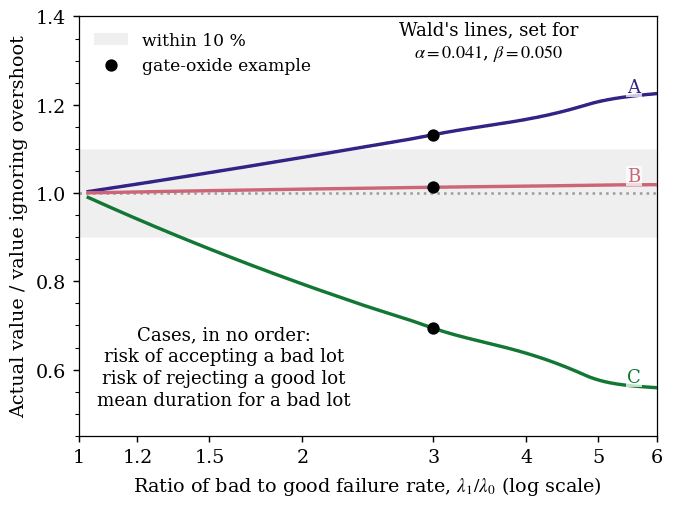

How far can one trust Wald's simple formula for the decision lines of a sequential life test? Devices fail at a constant rate, $\lambda_0$ in a good lot and $\lambda_1$ in a bad one, with $r=\lambda_1/\lambda_0$. The evidence against a lot, a log-likelihood ratio, sinks steadily while nothing fails and jumps by $\ln r$ at each failure. Acceptance is therefore reached exactly, but rejection comes with a jump that usually overshoots its line. The formula ignores this excess; the curves include it.

Rejection thus demands more evidence than intended, so fewer good lots are rejected: that is curve C. Its height is, to better than 0.1%, the average of $e^{-\text{overshoot}}$ over rejected bad lots, so $-\ln C$ gives an effective overshoot. As a fraction $f$ of one jump,

$$f=\frac{-\ln C}{\ln r}.$$

- At $r=2$, $C=0.79\pm0.01$, so $f=0.34\pm0.02$.
- At $r=6$, $C=0.56\pm0.01$, so $f=0.32\pm0.01$.

The lowest black dot supplies a third value. The jump itself grows by a factor of 2.6 between $r=2$ and $r=6$, yet the overshoot stays near one third of it.

With $C\approx r^{-1/3}$, the rejection risk stays within 10% of the formula up to $r\approx0.9^{-3}\approx1.4$, which is where C leaves the grey band. The mean duration for a bad lot (A) stays inside until $r=2.3\pm0.2$. The risk of accepting a bad lot (B) never leaves it in the range drawn.

Beyond $r\approx1.4$, the estimate also suggests a repair: lower the rejection line by a third of a failure's worth of evidence. At $r=3$, an exact search for the line that restores the intended $\alpha=0.041$ gives a shift of 0.33 of a jump.